# Surface slope of a self-consistent subband

**Lecturer:** We fix the model first. The semiconductor fills $z>0$, and a gate oxide ends it at $z=0$ with a hard wall, so $\psi(0)=0$. An electron has charge $-q$ with $q>0$, effective mass $m$ and potential energy $V(z)$. The semiconductor has one permittivity $\varepsilon$, and image and exchange terms are left out. One subband is occupied, with $N_s$ electrons per area. All of them share the real wave function $\psi$, normalised by $\int_0^\infty\psi^2\,dz=1$.

**Student:** And the depletion charge?

**Lecturer:** There are $N_{dep}>0$ ionised acceptors per area, each of charge $-q$. We place them deeper than the reach of $\psi$, in the idealised limit of infinite depth. The field behind the last acceptor is zero. In the Hartree approximation the two equations are

$$-\frac{\hbar^2}{2m}\psi''+V\psi=E\psi, \tag{1}$$

$$V'(z)=\frac{q^2}{\varepsilon}\left[N_{dep}+N_s S(z)\right],\qquad S(z)=\int_z^\infty\psi^2(t)\,dt. \tag{2}$$

Equation (2) is Gauss's law: the slope of $V$ at $z$ is set by the charge that lies deeper than $z$. At the wall $S(0)=1$, and far inside $S\to0$. The aim is $\psi'(0)^2$.

## The attempt, which is wrong

**Lecturer:** Your sheet carries a derivation whose answer is wrong. Read it out under that heading, and we'll look for the line that breaks it.

**Student:** I multiply (1) by $\psi'$ and integrate from the wall to infinity. Since $\psi''\psi'=\tfrac12(\psi'^2)'$ and $\psi\psi'=\tfrac12(\psi^2)'$, the kinetic term gives $+\hbar^2\psi'(0)^2/4m$. The term with $E$ gives zero, because $\psi$ vanishes at both ends. The potential term is integrated by parts:

$$\int_0^\infty V\psi\psi'\,dz=-\frac12\int_0^\infty V'\psi^2\,dz .$$

Together, after multiplication by 2,

$$\frac{\hbar^2}{2m}\psi'(0)^2=\int_0^\infty V'\psi^2\,dz. \tag{3}$$

The slope is wanted at the surface, so I insert the surface field:

$$\int_0^\infty V'\psi^2\,dz=V'(0)\int_0^\infty\psi^2\,dz=\frac{q^2}{\varepsilon}(N_{dep}+N_s). \qquad\text{(wrong)} \tag{4}$$

That leaves

$$\psi'(0)^2=\frac{2mq^2}{\varepsilon\hbar^2}(N_{dep}+N_s). \qquad\text{(wrong)} \tag{5}$$

The units are right, and more charge gives a steeper slope. What tells you that it's wrong?

## The symptom

**Lecturer:** A balance of forces does. The right side of (3) is the mean electric force that presses one electron towards the wall. According to (4), this force is $q^2(N_{dep}+N_s)/\varepsilon$. Let us count what the charges outside the electron layer can supply.

**Student:** The gate stack has its own permittivity and thickness. How do you count its force without knowing them?

**Lecturer:** For $z>0$ the field stays the same if the gate side is replaced by one sheet in a medium of permittivity $\varepsilon$. The sheet must carry $+q(N_{dep}+N_s)$ per area, so that the whole arrangement is neutral. A sheet with charge $\sigma$ per area makes a field of magnitude $|\sigma|/2\varepsilon$ on each side. The gate sheet therefore attracts an electron towards the wall with the force $q^2(N_{dep}+N_s)/2\varepsilon$. The acceptors behind the electron repel it towards the wall with $q^2N_{dep}/2\varepsilon$. The sum is

$$f_{ext}=\frac{q^2}{2\varepsilon}\left[(N_{dep}+N_s)+N_{dep}\right]=\frac{q^2}{\varepsilon}\left(N_{dep}+\frac{N_s}{2}\right). \tag{6}$$

**Student:** Then my force is larger by $q^2N_s/2\varepsilon$. Couldn't the other electrons supply the difference? They repel each other, after all.

**Lecturer:** They do, but the repulsion has no mean. Electrons deeper than $z$ push an electron at $z$ towards the wall with $q^2N_sS/2\varepsilon$. Those nearer to the wall push it away with $q^2N_s(1-S)/2\varepsilon$. The net internal force is $q^2N_s(2S-1)/2\varepsilon$. When it is averaged over the layer, each pair of positions enters twice with opposite signs, and the average is zero.

**Student:** So my answer needs an electron layer that pushes itself against the wall.

**Lecturer:** That is the symptom. Per area the surplus is $N_s$ times $q^2N_s/2\varepsilon$, that is, a self-made pressure $q^2N_s^2/2\varepsilon$. Action and reaction forbid it.

## The faulty line

**Student:** Line (3) passed your check, since you used it. So the fault is in (4)?

**Lecturer:** It is in the first equality of (4). You took $V'(z)$ out of the integral as if it were constant. By (2) it falls from $q^2(N_{dep}+N_s)/\varepsilon$ at the wall to $q^2N_{dep}/\varepsilon$ far inside. An electron at $z$ doesn't feel the full surface field, because the electrons between it and the wall screen part of the gate charge.

**Student:** I still object. The left side of (3) is a property of the surface. Why should a field deep in the layer have any say in the slope at $z=0$?

**Lecturer:** Let us see what the surface field does fix. Write (1) as $\psi''=u\psi$ with $u=2m(V-E)/\hbar^2$. Two more derivatives give

$$\psi''''=u''\psi+2u'\psi'+u\psi''.$$

At the wall $\psi(0)=0$, and hence $\psi''(0)=0$. What remains is

$$\psi''''(0)=2u'(0)\,\psi'(0)=\frac{4m}{\hbar^2}V'(0)\,\psi'(0). \tag{7}$$

The surface field fixes the ratio of the fourth derivative to the first. If you double $\psi$, both sides of (7) double, so (7) can't set the size of the slope.

**Student:** And the size comes from the normalisation.

**Lecturer:** Yes, and the normalisation is an integral over the whole layer. That is how the field at every depth enters, with the weight $\psi^2$.

## The mended derivation

**Student:** Then I keep (3) and insert (2) under the integral:

$$\int_0^\infty V'\psi^2\,dz=\frac{q^2}{\varepsilon}\left[N_{dep}\int_0^\infty\psi^2\,dz+N_s\int_0^\infty S\psi^2\,dz\right].$$

The first integral is 1. For the second one I would need $\psi$, and to know $\psi$ I must solve the coupled equations.

**Lecturer:** You need just the relation between $S$ and $\psi^2$. Differentiate the definition of $S$.

**Student:** That gives $S'=-\psi^2$. So

$$\int_0^\infty S\psi^2\,dz=-\int_0^\infty SS'\,dz=\frac{S(0)^2-S(\infty)^2}{2}=\frac12. \tag{8}$$

The shape of $\psi$ has dropped out.

**Lecturer:** With (8) the mean force is $q^2(N_{dep}+N_s/2)/\varepsilon$, which agrees with the external force (6). Line (3) then gives the sum rule:

$$\boxed{\;\psi'(0)^2=\frac{2mq^2}{\varepsilon\hbar^2}\left(N_{dep}+\frac{N_s}{2}\right)\;} \tag{9}$$

**Student:** What about the boundary terms in (3)? You let me drop $V\psi^2$ at infinity, although $V$ grows without bound there.

**Lecturer:** By (2) the slope of $V$ tends to the constant $q^2N_{dep}/\varepsilon$, so $V$ grows linearly. In a linearly rising potential the bound state decays faster than any exponential. Hence $V\psi^2$, $\psi^2$ and $\psi'^2$ all tend to zero. At the wall $V$ is finite and $\psi$ is zero.

## Three more objections

**Student:** The factor one half looks like the one that removes double counting from a Hartree energy. Did you slip that in?

**Lecturer:** No. The potential in (1) is the full Hartree potential, and (2) contains the full $N_s$. The half arises in (8), where $S$ runs from 1 to 0 and is averaged with its own rate of fall. Put differently, if the electrons are ranked by depth, the fraction lying deeper is spread evenly between 0 and 1, and its mean is one half.

**Student:** Then I could have saved my method by taking the field at the mean depth $\langle z\rangle$ instead of at the surface.

**Lecturer:** Try it on the normalised trial density $\psi^2=\tfrac12b^3z^2e^{-bz}$. Integration gives

$$\langle z\rangle=\frac3b,\qquad S(z)=e^{-bz}\left(1+bz+\frac{b^2z^2}{2}\right).$$

At the mean depth $S$ equals 0.423, which is less than one half. The field at the mean depth isn't the mean field. The depth that works is the median, where half of the electrons lie deeper. There $S=\tfrac12$ by definition, and $V'$ equals its mean.

The curve of $S$ falls through one half before it reaches the mean depth. It is plotted with the density $\psi^2/b$ of the trial function against the scaled depth $bz$, so that the picture is the same for every $b$. Only at the wall, where the density vanishes, does $S$ equal 1, the value that your line (4) used for the whole layer.

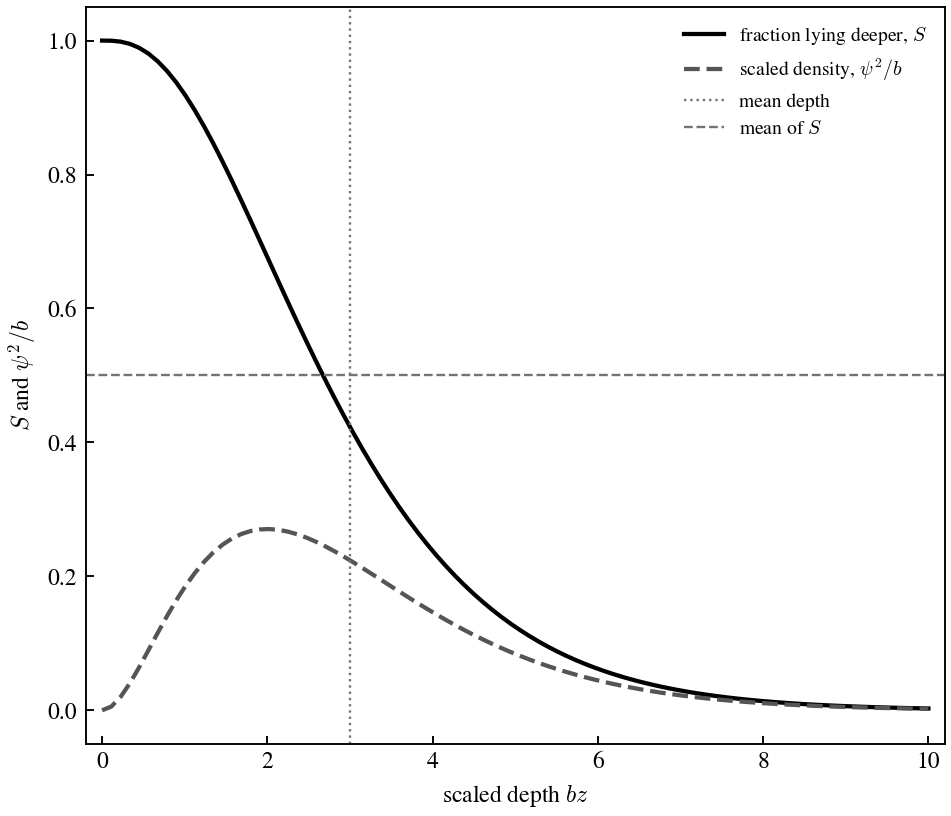

**Student:** Last objection. You pushed the acceptors out of the way. Suppose that some of them sit inside the electron layer.

**Lecturer:** Then $N_{dep}$ in (2) is replaced by $D(z)$, the number of acceptors per area deeper than $z$. Line (3) and the average (8) don't change, provided that $\psi$ is still bound and the boundary terms vanish. The result is

$$\psi'(0)^2=\frac{2mq^2}{\varepsilon\hbar^2}\left(\langle D\rangle+\frac{N_s}{2}\right),\qquad \langle D\rangle=\int_0^\infty D\,\psi^2\,dz. \tag{10}$$

For a uniform acceptor density $N_A$ over the reach of $\psi$, we have $D=N_{dep}-N_Az$ and $\langle D\rangle=N_{dep}-N_A\langle z\rangle$. The mean depth now enters, so the shape of the well matters through this one number. With the acceptors beyond the layer, $D$ is constant and (10) returns to (9).

## The size of the error in an InGaAs channel model

**Student:** How much does my slip cost in numbers?

**Lecturer:** Take a model of an InGaAs channel at 4 K with one occupied subband. The exercise sets $N_s$ to 5 × 10¹¹ cm$^{-2}$ and $N_{dep}$ to 2 × 10¹¹ cm$^{-2}$. We assume an effective mass of 0.05 free-electron masses and a relative permittivity of 14. The numbers below belong to this model.

**Student:** Does the temperature appear anywhere?

**Lecturer:** It doesn't appear in (9). With $N_s$, $N_{dep}$ and the single occupied subband given, (1) and (2) contain no temperature. Now divide (5) by (9):

$$R=\frac{N_{dep}+N_s}{N_{dep}+N_s/2}=1+\frac{N_s}{2N_{dep}+N_s}. \tag{11}$$

Mass and permittivity cancel, so the assumed parameters don't affect this ratio. Here $R$ is 1.56. Your squared slope is too large by 55.6 %, and the slope itself by 24.7 %.

**Student:** Could a different choice of charges make it worse?

**Lecturer:** Up to a limit. Equation (11) rises with $N_s/N_{dep}$, from 1 when the electrons are few towards 2 when they far outnumber the acceptors. The squared slope can thus be overestimated by nearly a factor of two, but by no more.

**Student:** A slope of a wave function is hard to picture. Give me an energy.

**Lecturer:** Move the wall inwards by a small distance $\delta$ and keep $V$ frozen. With $z=\delta+\zeta$ the wall is again at $\zeta=0$, and the potential has become $V(\zeta)+\delta V'(\zeta)$ to first order. Perturbation theory and (3) then give

$$\Delta E=\delta\int_0^\infty V'\psi^2\,dz=\delta\,\frac{\hbar^2}{2m}\psi'(0)^2. \tag{12}$$

The squared slope measures how strongly the subband energy responds to a displaced interface. We assume a displacement of 0.3 nm and collect the results:

| Quantity | Wrong, from (5) | Mended, from (9) |
|---|---|---|
| $\psi'(0)^2$ in nm$^{-3}$ | 0.0119 | 0.00763 |
| mean force on an electron in meV/nm | 9.05 | 5.82 |
| first-order shift $\Delta E$ in meV | 2.71 | 1.74 |

**Student:** The two shifts differ by 0.969 meV. Is that much at 4 K?

**Lecturer:** The thermal energy $k_BT$ is 0.345 meV, so the error in the shift exceeds it.

**Student:** And the pressure with which my electrons pushed themselves?

**Lecturer:** The surplus $q^2N_s^2/2\varepsilon$ comes to 2590 Pa in this model. With the density-weighted mean field it is zero, and the wall carries just the force that the gate and the acceptors exert.